# How high can an nMOS pass gate pull its output, and how does the pinch-off voltage follow?

**Question**

I have a silicon nMOS transistor used as a pass gate. Its gate and its input are both at 3.3 V, the body is at 0 V, and the output drives a capacitor that starts at 0 V. I want the highest level the output can approach in the long-channel model, with the depletion charge of the body included.

I understand that the inversion charge vanishes at some "pinch-off voltage" $V_P$. How is $V_P$ derived as a function of the gate voltage, and what is its slope? Some derivations set the inversion charge to zero, others set $dI_D/dV_D=0$. Why do both give the same voltage?

---

**Answer**

The output approaches $V_P$, evaluated at your gate voltage. With all voltages measured from the body,

$$V_P=V_G-V_{FB}-\phi_0-\gamma\left[\sqrt{V_G-V_{FB}+\frac{\gamma^2}{4}}-\frac{\gamma}{2}\right],$$

$$\frac{dV_P}{dV_G}=\frac1n,\qquad n=1+\frac{\gamma}{2\sqrt{\phi_0+V_P}} .$$

The two conditions agree because the derivative of the current with respect to $V_D$ is proportional to the inversion charge at the drain end. Here is the full derivation.

## Premises and conventions

The coordinate $x$ runs from the source ($x=0$) to the drain ($x=L$), and $z$ runs from the insulator interface into the silicon. The channel width is $W$, and $q>0$ is the elementary charge. Charges $Q$ are per unit area.

1. **Body.** The silicon is p-type with uniform acceptor density $N_A$, fully ionised. It is depleted of holes for $0<z<w$ and neutral beyond, where the potential is zero.
2. **Gradual channel.** At each $x$, the charge balance is that of a one-dimensional stack along $z$.
3. **Charge sheet.** The electrons form a layer of zero thickness at $z=0$, with charge $Q_i\le 0$.
4. **Gate.** The insulator has capacitance $C_{ox}$ per unit area. The flat-band voltage $V_{FB}$ is the gate voltage at which the surface potential and the silicon charge are both zero. It is a constant that contains the work-function difference and any fixed insulator charge.
5. **Strong inversion.** Where electrons are present, the surface potential is $\psi_s=\phi_0+V$, with a constant $\phi_0>0$. Here $V(x)$ is the channel voltage, equal to $V_S$ at the source and $V_D$ at the drain, with $0\le V_S\le V_D$. Pinch-off is defined by extending this relation down to $Q_i=0$.
6. **Transport.** Electrons move by drift with constant mobility $\mu$. There is no gate current and no generation or recombination, so in steady state the same current passes every $x$.
7. **Beyond pinch-off.** Where the strong-inversion expression for $Q_i$ would become positive, $Q_i$ is set to zero.

## Step 1: the depletion charge

In the depleted layer, Poisson's equation reads

$$\frac{d^2\psi}{dz^2}=\frac{qN_A}{\varepsilon_s},$$

where $\varepsilon_s$ is the permittivity of silicon. At $z=w$ both $\psi$ and $d\psi/dz$ vanish, so

$$\psi(z)=\frac{qN_A}{2\varepsilon_s}(w-z)^2,\qquad \psi_s=\psi(0)=\frac{qN_Aw^2}{2\varepsilon_s}.$$

The depletion charge is $Q_b=-qN_Aw$. Eliminating $w$ gives

$$Q_b=-\sqrt{2q\varepsilon_sN_A\,\psi_s}.$$

The electron sheet does not alter this relation: it sits at $z=0$ and has no thickness across which the potential could drop.

## Step 2: the inversion charge

Measured from flat band, the gate voltage divides between the silicon and the insulator:

$$V_G-V_{FB}=\psi_s+V_{ox}.$$

By Gauss's law, the voltage $V_{ox}$ corresponds to a gate charge $C_{ox}V_{ox}$ that balances the silicon charge:

$$C_{ox}V_{ox}=-(Q_i+Q_b).$$

Define the body-effect coefficient

$$\gamma=\frac{\sqrt{2q\varepsilon_sN_A}}{C_{ox}},$$

so that $-Q_b/C_{ox}=\gamma\sqrt{\psi_s}$. Solving for the electron charge gives

$$Q_i=-C_{ox}\left[V_G-V_{FB}-\psi_s-\gamma\sqrt{\psi_s}\right].$$

Now insert $\psi_s=\phi_0+V$ and abbreviate $U(V)=-Q_i/C_{ox}$:

$$U(V)=V_G-V_{FB}-\phi_0-V-\gamma\sqrt{\phi_0+V}.$$

Its derivative,

$$\frac{dU}{dV}=-1-\frac{\gamma}{2\sqrt{\phi_0+V}},$$

is negative. The inversion charge therefore shrinks in magnitude as the channel voltage rises, and $U$ can have at most one zero.

## Step 3: solving for the pinch-off voltage

The pinch-off voltage is the zero of $U$, so

$$V_G-V_{FB}=\phi_0+V_P+\gamma\sqrt{\phi_0+V_P}. \tag{1}$$

Put $s=\sqrt{\phi_0+V_P}$. Equation (1) becomes the quadratic

$$s^2+\gamma s-(V_G-V_{FB})=0.$$

For $V_G>V_{FB}$ the product of its roots is negative, so one root is positive and one is negative. Since $s$ is a positive square root,

$$s=\sqrt{V_G-V_{FB}+\frac{\gamma^2}{4}}-\frac{\gamma}{2}.$$

The quadratic also says $s^2=V_G-V_{FB}-\gamma s$. Subtracting $\phi_0$ gives

$$V_P=V_G-V_{FB}-\phi_0-\gamma\left[\sqrt{V_G-V_{FB}+\frac{\gamma^2}{4}}-\frac{\gamma}{2}\right]. \tag{2}$$

Neither $V_S$ nor $V_D$ appears: for a given transistor, $V_P$ depends on the gate voltage relative to the body.

Setting $V_P=0$ in (1) gives the threshold voltage for a source at body potential,

$$V_{T0}=V_{FB}+\phi_0+\gamma\sqrt{\phi_0}.$$

Because the right side of (1) increases with $V_P$, a gate voltage above $V_{T0}$ gives $V_P>0$. I assume this from here on.

## Step 4: the slope factor

Differentiate (1) with respect to $V_G$, holding $V_{FB}$, $\phi_0$ and $\gamma$ fixed:

$$1=\left(1+\frac{\gamma}{2\sqrt{\phi_0+V_P}}\right)\frac{dV_P}{dV_G}.$$

The bracket is the slope factor $n$, hence

$$\frac{dV_P}{dV_G}=\frac1n,\qquad n=1+\frac{\gamma}{2\sqrt{\phi_0+V_P}}. \tag{3}$$

Since $\gamma>0$, we have $n>1$, and the pinch-off voltage rises by less than the gate voltage does. Part of each gate-voltage increment drops across the insulator to support additional depletion charge.

The same factor describes how the inversion charge vanishes. Comparing (3) with the derivative of $U$ in Step 2 shows that

$$\left.\frac{dU}{dV}\right|_{V_P}=-n.$$

## Step 5: why the current condition gives the same voltage

The field along the channel is $-d\psi_s/dx=-dV/dx$. Electrons drift against the field, towards the drain, with velocity $\mu\,dV/dx$. Counting $I_D$ as positive when it enters the drain,

$$I_D=\mu W(-Q_i)\frac{dV}{dx}=\mu WC_{ox}\,U(V)\frac{dV}{dx}.$$

The current is the same at every $x$, so integration from source to drain gives

$$I_D=\beta\int_{V_S}^{V_D}U(V)\,dV,\qquad \beta=\mu C_{ox}\frac WL, \tag{4}$$

for $V_S<V_P$ and $V_D\le V_P$. Carrying out the integral,

$$\begin{aligned}I_D=\beta\Big\{&(V_G-V_{FB}-\phi_0)(V_D-V_S)-\tfrac12\left(V_D^2-V_S^2\right)\\&-\tfrac{2\gamma}{3}\left[(\phi_0+V_D)^{3/2}-(\phi_0+V_S)^{3/2}\right]\Big\}.\end{aligned}$$

The drain voltage enters (4) as the upper limit of integration. At fixed $V_G$ and $V_S$, the fundamental theorem of calculus gives

$$\frac{dI_D}{dV_D}=\beta\,U(V_D)=-\mu\frac WL\,Q_i(V_D).$$

This vanishes when the inversion charge at the drain end vanishes, that is, at $V_D=V_P$. The second derivative of the closed form there is $-\beta n<0$, so the point is a maximum. The drain-to-source saturation voltage is therefore

$$V_{DS,\text{sat}}=V_P-V_S.$$

What if $V_D>V_P$? By premise 7, the part of the integral above $V_P$ contributes nothing, and the current keeps its value at $V_D=V_P$. The pinched-off part also takes up no channel length in this model, because $dx=\mu WC_{ox}U\,dV/I_D$ is zero where $U=0$.

## Step 6: the pass gate

Now let the gate and input be at $V_{DD}$, and let the output voltage $V_{out}$ start at zero on a constant capacitance $C_L$ with no other load. The transistor current is taken to follow the momentary terminal voltages. While the output is below the input, the output terminal is the source, so $V_S=V_{out}$ and $V_D=V_{DD}$.

From (1) with $V_G=V_{DD}$,

$$V_{DD}-V_P=V_{FB}+\phi_0+\gamma\sqrt{\phi_0+V_P}. \tag{5}$$

If the right side is positive, the input lies above $V_P$ and the transistor is saturated throughout the charging. The charging current is then

$$I=\beta\int_{V_{out}}^{V_P}U(V)\,dV.$$

To find where the charging leads, subtract $U(V_P)=0$ from $U(V)$ and factor the difference of square roots:

$$U(V)=(V_P-V)\,B(V),\qquad B(V)=1+\frac{\gamma}{\sqrt{\phi_0+V_P}+\sqrt{\phi_0+V}}.$$

For $0\le V\le V_P$, the factor $B$ lies between 1 and $k=B(0)$. With the remaining gap $y=V_P-V_{out}$, integration gives

$$\frac{\beta y^2}{2}\le I\le\frac{k\beta y^2}{2}.$$

The capacitor obeys $C_L\,dV_{out}/dt=I$, so $dy/dt=-I/C_L$ and

$$\frac{d}{dt}\left(\frac1y\right)=\frac{I}{C_Ly^2}.$$

This rate lies between $\beta/(2C_L)$ and $k\beta/(2C_L)$. Since $y=V_P$ at $t=0$,

$$\frac1{V_P}+\frac{\beta t}{2C_L}\le\frac1y\le\frac1{V_P}+\frac{k\beta t}{2C_L}.$$

The lower bound grows without limit, so $y\to0$. The upper bound is finite at every finite time, so $y$ stays positive. The output rises towards $V_P$ without reaching it at any finite time, and its limiting level is

$$V_{out,\max}=V_P(V_G=V_{DD}).$$

Equation (5) gives the lost voltage. It exceeds $V_{T0}$ by

$$\gamma\left(\sqrt{\phi_0+V_P}-\sqrt{\phi_0}\right),$$

because the source has risen above the body and the depletion charge at the source end has grown.

## Numbers for the 3.3 V pass gate

For silicon I use the compiled static dielectric constant 11.7 (Ioffe Institute, 300 K). The remaining parameters are assumed values for a model transistor:

- acceptor density $N_A$ = 2 × 10¹⁷ $\mathrm{cm^{-3}}$
- insulator thickness 7 nm and relative permittivity 4
- $\phi_0$ = 0.9 V
- $V_{FB}$ = −0.9 V

The insulator capacitance is its permittivity divided by its thickness, $C_{ox}$ = 0.00506 $\mathrm{F/m^2}$. This gives $\gamma$ = 0.509 $\mathrm{V^{1/2}}$ and $V_{T0}$ = 0.483 V.

With $V_G-V_{FB}$ = 4.20 V, the positive root of the quadratic is $s$ = 1.81 $\mathrm{V^{1/2}}$. Equation (2) then gives

**$V_{out,\max}=V_P$ = 2.38 V.**

This is below the input, as the saturation argument requires. The pass gate loses 0.922 V, of which 0.439 V is the increase over $V_{T0}$ caused by the raised source.

$V_G$ is varied in the plot of the pinch-off voltage $V_P$, with $N_A$ = 2 × 10¹⁷ $\mathrm{cm^{-3}}$, an insulator of thickness 7 nm and relative permittivity 4, $\phi_0$ = 0.9 V and $V_{FB}$ = −0.9 V held fixed. The second line, $V_G-V_{T0}$, shows the level that would remain if the loss stayed at $V_{T0}$. $V_P$ falls further below this line as the gate voltage rises, and at the right edge, $V_G$ = 3.3 V, the gap is the 0.439 V found above.

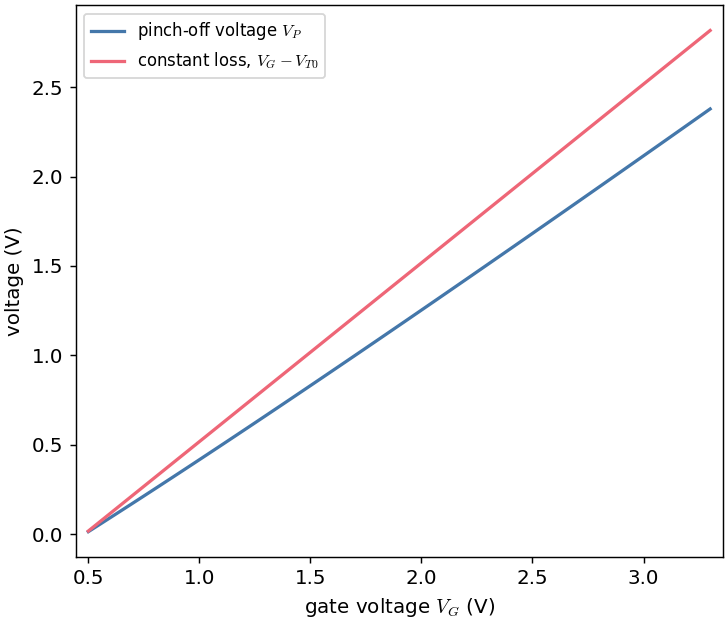

The slope factor at this point is $n$ = 1.14. If the gate supply falls by 0.1 V while the input stays at 3.3 V, the first-order estimate from (3) is that the maximum output falls by 87.7 mV. Evaluating (2) at both gate voltages gives a fall of 87.6 mV.